# From a ramped breakdown voltage to constant-voltage life

Stop at each **Predict** and answer before reading on.

## The model

Take a model SiC MOS capacitor whose oxide is crossed by one path of $m$ sites, with $m=1$ or $2$. The premises are:

- $V$ is the voltage across the oxide, and the temperature is fixed.
- All sites are intact at $t=0$.
- Each site turns into a defect independently and irreversibly, with a probability per unit time set by the present voltage,
$$k(V)=\frac{1}{\tau}\left(\frac{V}{V_0}\right)^n,\qquad n>0,$$
where $\tau$ is the mean life of a site at the reference voltage $V_0$.
- The capacitor breaks down when all $m$ sites are defects.

**Predict.** To find the failure probability at time $t$, do you need the whole voltage history, or will one number do?

The probability $p$ that a site is a defect obeys $dp/dt=k(1-p)$ with $p(0)=0$. Hence

$$p=1-e^{-D},\qquad D(t)=\int_0^t k\big(V(t')\big)\,dt'.$$

By independence, the failed fraction of a population of such capacitors is

$$F=\left(1-e^{-D}\right)^m .$$

One number, the damage $D$, will do: two histories with equal damage give equal $F$.

## Converting the ramp

**Predict.** A ramp $V=Rt$ reaches $V_b$ after a time $V_b/R$. How long a hold at $V_b$ does the same damage?

On the ramp $dt=dV/R$, so

$$D=\frac{1}{R\tau V_0^n}\int_0^{V_b}V^n\,dV=\frac{V_b^{n+1}}{R(n+1)\,\tau V_0^n}.$$

A hold at $V_b$ gives $D=(t/\tau)(V_b/V_0)^n$, so it needs $V_b/[R(n+1)]$, a fraction $1/(n+1)$ of the ramp's duration. A hold at $V_0$ gives $D=t/\tau$, so it needs

$$\boxed{t_{\rm eq}=\frac{V_b^{n+1}}{R(n+1)V_0^n}}$$

Both $\tau$ and $m$ are absent. The fraction that has failed by $V_b$ on the ramp equals the fraction that has failed by $t_{\rm eq}$ at $V_0$.

## Converting the slope

Define the Weibull ordinate $W=\ln[-\ln(1-F)]$. Its slopes are $\beta_t=dW/d\ln t$ at constant voltage and $\beta_V=dW/d\ln V_b$ on the ramp. A Weibull distribution is one with constant slope.

**Predict.** Which slope is steeper, and does their ratio depend on $m$?

$W$ is the same function of $D$ in both tests. At constant voltage $d\ln D=d\ln t$, while on the ramp $d\ln D=(n+1)\,d\ln V_b$. At equal $F$, therefore,

$$\boxed{\beta_V=(n+1)\,\beta_t}$$

for either $m$.

With one site, $W=\ln D$. Both distributions are Weibull distributions, with $\beta_t=1$ and $\beta_V=n+1$.

With two sites, $F=p^2$ and $dF/dD=2p(1-p)$, so

$$\beta_t=\frac{D\,dF/dD}{(1-F)\,[-\ln(1-F)]}=\frac{2Dp}{(1+p)\,[-\ln(1-p^2)]}.$$

## Two sites in numbers

Inverting $F=(1-e^{-D})^2$ gives the damage, time and ramp voltage at a chosen failed fraction:

$$D_F=-\ln\left(1-\sqrt F\right),\qquad t_F=\tau D_F,$$

$$V_b=V_0\left[\frac{(n+1)R\tau D_F}{V_0}\right]^{1/(n+1)}.$$

Assume $n$ = 40 and $\tau$ = 1000 s at $V_0$ = 40 V, and ramp at $R$ = 1 V/s. The results belong to this assumed model.

| $F$ | $D_F$ | $t_F$ at $V_0$ (s) | $V_b$ (V) | $\beta_t$ | $\beta_V$ |
|---|---|---|---|---|---|
| 0.1 | 0.380 | 380 | 46.26 | 1.73 | 71.1 |
| 0.5 | 1.23 | 1230 | 47.61 | 1.47 | 60.2 |
| 0.9 | 2.97 | 2970 | 48.64 | 1.26 | 51.5 |

From the first row to the last, the times spread by a factor of 7.81 and the voltages by a factor of 1.051. The slopes fall from row to row, so neither distribution is a Weibull distribution, yet their ratio stays at 41.

The median ramp lasts 47.6 s. It does the damage of 1.16 s at its final voltage, or of 1230 s at $V_0$.

**Predict.** What median life follows at $V_1$ = 30 V? Would an exponent that is too small lengthen or shorten this projection?

Equating the ramp damage to $(t/\tau)(V_1/V_0)^n$ gives the boxed time with $V_1$ in place of $V_0$, here 1.22 × 10⁸ s. Converting the same $V_b$ with another exponent $n'$ multiplies this by

$$\frac{n+1}{n'+1}\left(\frac{V_1}{V_b}\right)^{n-n'}.$$

For an assumed $n'$ = 35 the factor is 0.113, so the projected life is shorter.

How does the error from a wrong exponent grow as the projection reaches to lower voltages? The plot shows the median life against the hold voltage $V_1$, converted from the same $V_b$ = 47.61 V at $R$ = 1 V/s with $n$ = 40 and with $n'$ = 35. Near $V_b$ the two projections almost agree, at about a second. Toward lower voltages both rise steeply and draw apart, until at 30 V the smaller exponent underestimates the life by a factor of 8.8.

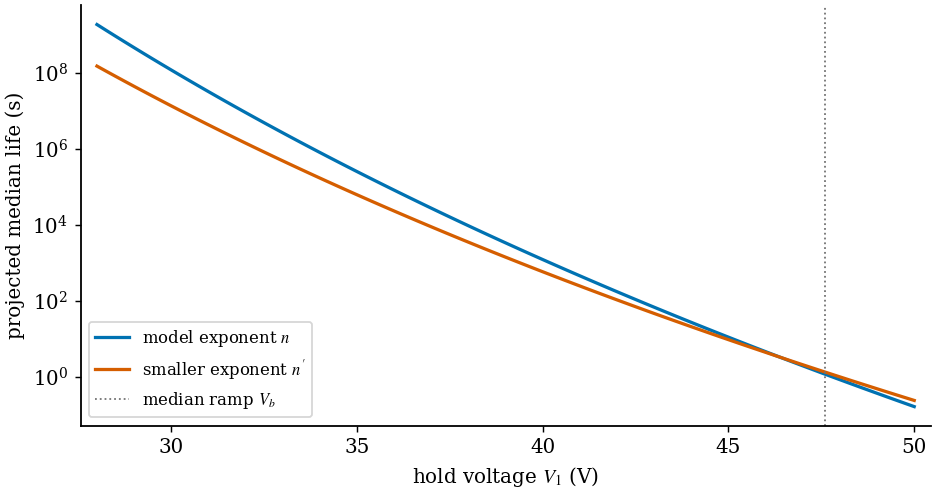

## The general statement

**Predict.** Which premises remain if the sites are dropped?

The conversion used three things:

1. Damage accumulates from zero at a rate proportional to $V^n$.
2. A device fails at a threshold damage whose distribution is independent of the voltage history.
3. The ramp is linear and starts from zero.

The site model realises the second premise with the threshold distribution $(1-e^{-D})^m$. Any other smooth distribution gives the same two boxed results, since neither derivation used its form.

In particular, let the life at $V_0$ have a Weibull distribution, $F=1-\exp[-(t/\eta)^\beta]$, with scale $\eta$ and slope $\beta$. Substituting $t_{\rm eq}$ gives

$$F=1-\exp\left[-\left(\frac{V_b}{V_\eta}\right)^{(n+1)\beta}\right],\qquad V_\eta=\left[(n+1)RV_0^n\eta\right]^{1/(n+1)}.$$

The breakdown voltage then has a Weibull distribution of slope $(n+1)\beta$. The one-site model is the case $\beta=1$, $\eta=\tau$.